\section*{The Wiedemann--Franz law and the Sommerfeld Lorenz number}

Electrons in a metal line or in a degenerately doped semiconductor carry both charge and heat. When they scatter elastically, the two conductivities are built from moments of one function of energy. This text derives the consequence
\begin{equation}
\kappa_{e,ij}=L_0T\,\sigma_{ij},\qquad
L_0=\frac{\pi^2}{3}\left(\frac{k_B}{e}\right)^2 ,
\label{wf}
\end{equation}
to leading order in temperature, for every pair of Cartesian components $i,j$. Here $\sigma_{ij}$ is the electrical conductivity, $\kappa_{e,ij}$ the electronic thermal conductivity at zero electric current, and $T$ the absolute temperature.

\section*{1. Premises and conventions}

The electron charge is $-e$ with $e>0$. The label $k$ of a state includes wave vector, band and spin. A state has band energy $\varepsilon_k$ and velocity $\mathbf v_k=\hbar^{-1}\nabla_{\mathbf k}\varepsilon_k$, and $V$ is the volume of the sample. Repeated Cartesian indices are summed, except in $\Sigma_{ii}$ and $m_i$ in Section 7. The premises are as follows.

\begin{enumerate}
\item The crystal is homogeneous, the state is steady, and there is no magnetic field. The electric field and the gradients are weak and uniform, so that terms linear in them are kept.
\item Each state has a partner with the same energy and the opposite velocity, as time reversal symmetry provides.
\item Scattering is elastic. The rate $W_{kk'}$ is symmetric in its two labels and vanishes unless $\varepsilon_k=\varepsilon_{k'}$.
\item The carriers are degenerate: the transport function $\Sigma_{ij}(\varepsilon)$, defined in Section 4, is smooth around the chemical potential $\mu$ on the scale $k_BT$. Section 6 states this condition precisely.
\end{enumerate}

The fourth premise concerns the whole transport function. A smooth scattering time is not enough if a band edge, where the density of states or the velocity changes abruptly, lies within a few $k_BT$ of $\mu$.

\section*{2. The driving term}

In local equilibrium the occupation is
\begin{equation}
f_0=\frac{1}{\exp[(\varepsilon_k-\mu)/k_BT]+1},
\end{equation}
where $\mu$ and $T$ depend on position. We write $f=f_0+\delta f$. The steady Boltzmann equation is
\begin{equation}
\mathbf v_k\cdot\nabla f-\frac{e}{\hbar}\,\mathbf E\cdot\nabla_{\mathbf k}f=C[f],
\label{bte}
\end{equation}
with $\mathbf E$ the electric field and $C$ the collision term. To first order, $f$ on the left may be replaced by $f_0$, because $\delta f$ is itself linear in the driving fields.

The argument of $f_0$ depends on position through both $\mu$ and $T$. The chain rule gives
\begin{equation}
\nabla f_0=\left(-\frac{\partial f_0}{\partial\varepsilon}\right)
\left[\nabla\mu+\frac{\varepsilon_k-\mu}{T}\nabla T\right].
\label{grad}
\end{equation}
In the field term, $\nabla_{\mathbf k}f_0=\hbar\mathbf v_k\,\partial f_0/\partial\varepsilon$. The left side of \eqref{bte} is therefore
\begin{equation}
\left(-\frac{\partial f_0}{\partial\varepsilon}\right)\mathbf v_k\cdot
\left[e\boldsymbol{\mathcal E}+\frac{\varepsilon_k-\mu}{T}\nabla T\right],
\qquad
\boldsymbol{\mathcal E}=\mathbf E+\frac{\nabla\mu}{e}.
\label{drive}
\end{equation}
The vector $\boldsymbol{\mathcal E}$ is the gradient of the electrochemical potential divided by $e$. In a region of uniform $\mu$ it equals the electric field.

Equation \eqref{drive} shows the structure behind the law. The electrical and the thermal drive act on an electron through the same velocity. They differ by the factor $(\varepsilon_k-\mu)/T$, which depends on energy alone.

\section*{3. Solution for elastic scattering}

With the Pauli factors written out, the collision term is
\begin{equation}
C[f]_k=\sum_{k'}W_{kk'}\left[f_{k'}(1-f_k)-f_k(1-f_{k'})\right]
=\sum_{k'}W_{kk'}(f_{k'}-f_k).
\label{coll}
\end{equation}
The products $f_kf_{k'}$ cancel, so $C$ is linear. It gives zero on $f_0$, since $f_0$ has the same value in any two states that $W_{kk'}$ connects. Hence $C[f]=C[\delta f]$.

Let $g(\varepsilon)$ be any function of energy and $A_k$ any function of the state. In each term with $W_{kk'}\neq0$ the two energies agree, and $g$ can be taken out of the sum:
\begin{equation}
C[gA]_k=\sum_{k'}W_{kk'}\left[g(\varepsilon_{k'})A_{k'}-g(\varepsilon_k)A_k\right]
=g(\varepsilon_k)\,C[A]_k .
\label{commute}
\end{equation}
This is the step that needs elastic scattering.

Now define a vector mean free path $\boldsymbol\Lambda_k$ by
\begin{equation}
C[\boldsymbol\Lambda]_k=-\mathbf v_k .
\label{mfp}
\end{equation}
Because $W$ is symmetric, the sum of $C[A]$ over a shell of constant energy vanishes. The velocities must then also sum to zero over a shell, and the second premise ensures that they do. We take it as part of the third premise that \eqref{mfp} has a solution. A function of energy can be added to this solution without changing \eqref{mfp}, and we fix that function by requiring $\boldsymbol\Lambda_k$ to sum to zero on each shell. The deviation $\delta f$ found below then leaves the local particle and energy densities at the values set by $\mu$ and $T$.

The relaxation-time form is a special case. If $C[\mathbf v]_k=-\mathbf v_k/\tau(\varepsilon_k)$, then \eqref{commute} with $g=\tau$ gives
\begin{equation}
\boldsymbol\Lambda_k=\tau(\varepsilon_k)\,\mathbf v_k .
\end{equation}

The factors multiplying $\mathbf v_k$ in \eqref{drive} depend on $k$ through the energy alone. By \eqref{commute} and \eqref{mfp}, the solution of the Boltzmann equation is
\begin{equation}
\delta f_k=-\left(-\frac{\partial f_0}{\partial\varepsilon}\right)
\boldsymbol\Lambda_k\cdot
\left[e\boldsymbol{\mathcal E}+\frac{\varepsilon_k-\mu}{T}\nabla T\right].
\label{df}
\end{equation}
One mean free path thus serves both drives.

\section*{4. Charge current and heat current}

Each electron carries the charge $-e$. The heat it carries is its energy measured from the electrochemical potential. The electrostatic energy cancels in that difference and leaves $\varepsilon_k-\mu$. The current densities are
\begin{equation}
J_i=-\frac{e}{V}\sum_k v_{k,i}\,\delta f_k,\qquad
J^Q_i=\frac1V\sum_k(\varepsilon_k-\mu)\,v_{k,i}\,\delta f_k .
\label{currents}
\end{equation}
The equilibrium part $f_0$ contributes nothing, because partners of opposite velocity cancel.

All properties of bands and scattering enter through the transport function
\begin{equation}
\Sigma_{ij}(\varepsilon)=\frac{e^2}{V}\sum_k v_{k,i}\Lambda_{k,j}\,
\delta(\varepsilon-\varepsilon_k),
\label{sigmaE}
\end{equation}
which has the dimension of a conductivity. Its thermal moments are
\begin{equation}
K^{(n)}_{ij}=\int d\varepsilon\left(-\frac{\partial f_0}{\partial\varepsilon}\right)
(\varepsilon-\mu)^n\,\Sigma_{ij}(\varepsilon),\qquad n=0,1,2 .
\label{moments}
\end{equation}
Inserting \eqref{df} in \eqref{currents} and collecting powers of $\varepsilon-\mu$ gives, in matrix notation,
\begin{equation}
\mathbf J=K^{(0)}\boldsymbol{\mathcal E}+\frac{1}{eT}K^{(1)}\nabla T,
\label{J}
\end{equation}
\begin{equation}
\mathbf J^Q=-\frac1eK^{(1)}\boldsymbol{\mathcal E}
-\frac{1}{e^2T}K^{(2)}\nabla T .
\label{JQ}
\end{equation}
At uniform temperature \eqref{J} reads $\mathbf J=K^{(0)}\boldsymbol{\mathcal E}$, so the electrical conductivity is $\sigma=K^{(0)}$.

\section*{5. Thermal conductivity at zero current}

The thermal conductivity is defined by $\mathbf J^Q=-\kappa_e\nabla T$ with $\mathbf J=0$. Assume that $K^{(0)}$ is invertible, which means that the sample conducts in every direction. Setting \eqref{J} to zero gives the thermoelectric field
\begin{equation}
\boldsymbol{\mathcal E}=-\frac{1}{eT}\left(K^{(0)}\right)^{-1}K^{(1)}\nabla T .
\label{field}
\end{equation}
Substitution in \eqref{JQ} yields
\begin{equation}
\kappa_e=\frac{1}{e^2T}\left[K^{(2)}-K^{(1)}\left(K^{(0)}\right)^{-1}K^{(1)}\right].
\label{kappa}
\end{equation}
The second term comes from the field that stops the electric current.

For an isotropic conductor \eqref{kappa} has a simple reading. Let angle brackets denote the average over energy with the weight $(-\partial f_0/\partial\varepsilon)\Sigma(\varepsilon)$, normalised to one. Dividing \eqref{kappa} by $\sigma T=K^{(0)}T$ gives
\begin{equation}
\frac{\kappa_e}{\sigma T}=\frac{\langle\varepsilon^2\rangle-\langle\varepsilon\rangle^2}{(eT)^2}.
\label{variance}
\end{equation}
The ratio measures the spread in energy of the electrons that conduct. The reference energy $\mu$ has dropped out, since a variance does not change when the origin is shifted.

\section*{6. The degenerate limit}

\subsection*{Moments of the thermal window}

Put $\varepsilon=\mu+k_BTx$. Then
\begin{equation}
\left(-\frac{\partial f_0}{\partial\varepsilon}\right)d\varepsilon=w(x)\,dx,\qquad
w(x)=\frac{1}{4\cosh^2(x/2)} .
\label{w}
\end{equation}
The window $w$ is even, so its odd moments vanish. Its integral is one, because $f_0$ falls from one to zero. For the second moment, use the symmetry and integrate by parts with $w=-\frac{d}{dx}(e^x+1)^{-1}$:
\begin{equation}
M_2=\int_{-\infty}^{\infty}x^2w\,dx=4\int_0^\infty\frac{x\,dx}{e^x+1}.
\end{equation}
The boundary terms vanish at zero and at infinity. For $x>0$ we expand $(e^x+1)^{-1}=\sum_{n\ge1}(-1)^{n+1}e^{-nx}$. The partial sums lie between zero and $e^{-x}$, so dominated convergence allows integration term by term. Each term gives $\int_0^\infty xe^{-nx}dx=1/n^2$, and
\begin{equation}
M_2=4\sum_{n=1}^\infty\frac{(-1)^{n+1}}{n^2}
=4\left(1-\frac12\right)\frac{\pi^2}{6}=\frac{\pi^2}{3}.
\label{M2}
\end{equation}
Here the alternating sum is the full sum $\sum1/n^2=\pi^2/6$ minus twice its even terms, which make up one quarter of it. The same steps with $\sum1/n^4=\pi^4/90$ give the fourth moment
\begin{equation}
M_4=8\int_0^\infty\frac{x^3dx}{e^x+1}=48\cdot\frac78\cdot\frac{\pi^4}{90}=\frac{7\pi^4}{15}.
\label{M4}
\end{equation}

\subsection*{Expansion of the transport integrals}

The fourth premise now takes its precise form. Each $\Sigma_{ij}$ is twice continuously differentiable in an interval $|\varepsilon-\mu|<\Delta$. Outside it, $\Sigma_{ij}$ is continuous and bounded by a polynomial. The matrix $\Sigma(\mu)$ is invertible, and $k_BT\to0$ at fixed $\mu$.

Since $w(x)\le e^{-|x|}$, energies outside the interval contribute a term of order $e^{-\Delta/k_BT}$ times powers of $T$. This vanishes faster than any power of $T$. Inside the interval we insert the Taylor expansion of $\Sigma$ to second order. With primes for energy derivatives and every $\Sigma$ taken at $\mu$,
\begin{equation}
K^{(0)}=\Sigma+\frac{\pi^2}{6}(k_BT)^2\Sigma''+o(T^2),
\label{K0}
\end{equation}
\begin{equation}
K^{(1)}=\frac{\pi^2}{3}(k_BT)^2\Sigma'+o(T^3),
\label{K1}
\end{equation}
\begin{equation}
K^{(2)}=(k_BT)^2\left[\frac{\pi^2}{3}\Sigma+\frac{7\pi^4}{30}(k_BT)^2\Sigma''\right]+o(T^4).
\label{K2}
\end{equation}

In \eqref{kappa} the first term in the bracket is of order $T^2$. The second contains $K^{(1)}$ twice and is of order $T^4$. Therefore
\begin{equation}
\kappa_{e,ij}=\frac{\pi^2}{3}\frac{k_B^2T}{e^2}\,\Sigma_{ij}(\mu)+O(T^3),
\qquad \sigma_{ij}=\Sigma_{ij}(\mu)+O(T^2).
\label{leading}
\end{equation}
Eliminating $\Sigma_{ij}(\mu)$ gives \eqref{wf}, with corrections to $\kappa_{e,ij}$ of order $T^3$. The Lorenz number is $L_0=$ 2.44 × 10⁻⁸ W\,$\Omega$/K$^2$.

The function $\Sigma_{ij}$ was never specified. Band shape, anisotropy and the energy dependence of the scattering enter $\sigma$ and $\kappa_e$ through the same matrix $\Sigma(\mu)$ and cancel from their relation. If a component $\Sigma_{ij}(\mu)$ is zero, its ratio is undefined in this order, and \eqref{leading} then states that both leading terms vanish.

\section*{7. The first correction, and what degeneracy does}

For an isotropic conductor we insert \eqref{K0}--\eqref{K2} in \eqref{kappa} and divide by $L_0T\sigma$. The terms in $\Sigma''$ have the coefficient $\frac{7}{10}-\frac16=\frac{8}{15}$, and
\begin{equation}
\frac{\kappa_e}{L_0T\sigma}=1+\pi^2(k_BT)^2\left[\frac{8}{15}\frac{\Sigma''}{\Sigma}
-\frac13\left(\frac{\Sigma'}{\Sigma}\right)^2\right]+o(T^2).
\label{corr}
\end{equation}

A definite transport function follows from a parabolic band with masses $m_i$ along its principal axes, energies measured from the band edge, and a scattering time $\tau(\varepsilon)$. Dividing each wave-vector component by $\sqrt{m_i}$ turns a shell of constant energy into a sphere. The average of $\frac12m_iv_i^2$ over the shell is therefore $\varepsilon/3$ for each axis. With the density of states $D(\varepsilon)\propto\sqrt\varepsilon$ per volume,
\begin{equation}
\Sigma_{ii}(\varepsilon)=\frac{2e^2}{3m_i}\,\varepsilon\,D(\varepsilon)\,\tau(\varepsilon).
\label{ellipsoid}
\end{equation}
The off-diagonal components vanish by reflection. The masses make $\sigma$ anisotropic, and $\kappa_e$ acquires the same anisotropy, as \eqref{wf} requires.

If $\tau\propto\varepsilon^r$, then $\Sigma\propto\varepsilon^p$ with $p=r+\frac32$. Equation \eqref{corr} becomes
\begin{equation}
\frac{\kappa_e}{L_0T\sigma}=1+\frac{\pi^2}{15}\,p(3p-8)\left(\frac{k_BT}{\mu}\right)^2+o(T^2).
\label{power}
\end{equation}
For $0<p<\frac83$ the correction is negative.

The opposite limit shows what degeneracy contributes. Let $\mu$ lie many $k_BT$ below the band edge, so that $f_0$ may be replaced by $e^{(\mu-\varepsilon)/k_BT}$. The weight in \eqref{variance} is then proportional to $\varepsilon^pe^{-\varepsilon/k_BT}$. Gamma integrals give $\langle\varepsilon\rangle=(p+1)k_BT$ and $\langle\varepsilon^2\rangle=(p+2)(p+1)(k_BT)^2$, hence
\begin{equation}
\frac{\kappa_e}{\sigma T}=(p+1)\left(\frac{k_B}{e}\right)^2 .
\label{nondeg}
\end{equation}
Now the ratio depends on the scattering exponent. In the degenerate case the window $w$ alone sets the spread in energy, because $\Sigma$ hardly changes across it. In the nondegenerate case $\Sigma$ shapes the distribution of the conducting electrons.

The chemical potential $\mu$, measured from the band edge in units of $k_BT$, is varied in the plot of the ratio \eqref{variance} for $\Sigma\propto\varepsilon^p$, with $p$ held fixed at 1, $\frac32$ and 3. Far below the band edge each curve lies near its own value $p+1$. As $\mu$ rises many $k_BT$ into the band, the curves come together near the Sommerfeld value $\pi^2/3$, from below for the two smaller exponents and from above for $p=3$.

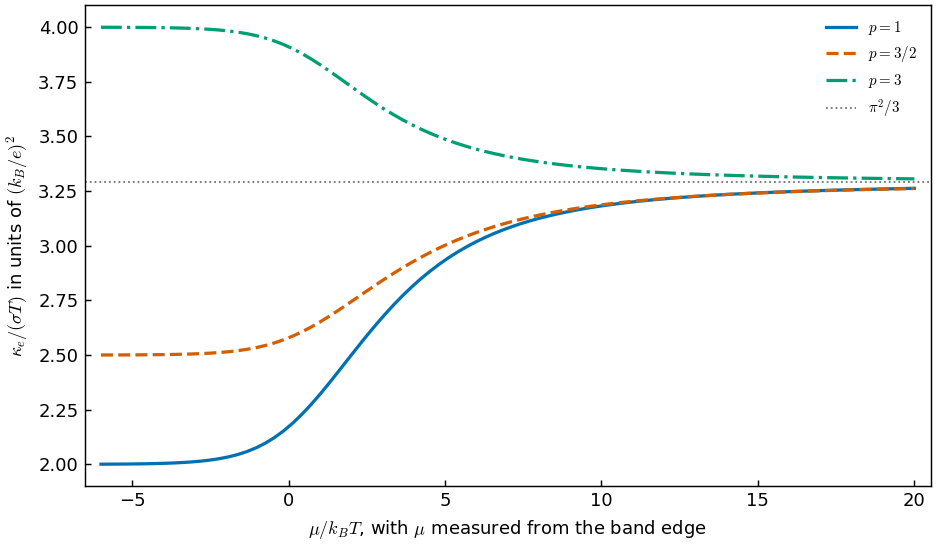

\section*{8. Numerical illustration: a model metal line}

Consider a homogeneous, isotropic metal line at 400 K, with length 200 nm, width 40 nm and height 80 nm. Its resistivity is assumed to be 50 $\Omega\,$nm. Its electrons are assumed to scatter elastically and to occupy a parabolic band with $\mu=$ 5 eV above the band edge. Their mean free path is assumed independent of energy. Then $\tau\propto\varepsilon^{-1/2}$ and $p=1$.

With $\rho=1/\sigma$, equation \eqref{wf} gives the electronic thermal conductivity
\begin{equation}
\kappa_e=\frac{L_0T}{\rho},
\end{equation}
which is 195 W/(m\,K) for the model line.

Let the ends differ slightly in temperature, let no electric current flow, and let no heat leave through the sides. For length $\ell$ and cross-section $A$, the electrical resistance is $R=\rho\ell/A$. The thermal resistance of the electrons is $R_{th}=\ell/(\kappa_eA)$, so
\begin{equation}
R_{th}=\frac{R}{L_0T}.
\label{rth}
\end{equation}
The dimensions cancel from this relation: a measured $R$ fixes $R_{th}$ under the stated premises. Here $R=$ 3.12 $\Omega$ and $R_{th}=$ 320 K/mW. Heat conducted by the lattice is a separate, parallel path and is not included.

The premise of degeneracy can be checked within the model. The ratio $k_BT/\mu$ is 0.00689. For $p=1$, equation \eqref{power} lowers $\kappa_e$ by the fraction $\frac{\pi^2}{3}(k_BT/\mu)^2$, which is 0.016 percent. At this temperature the Sommerfeld value therefore describes the model line to well within one percent.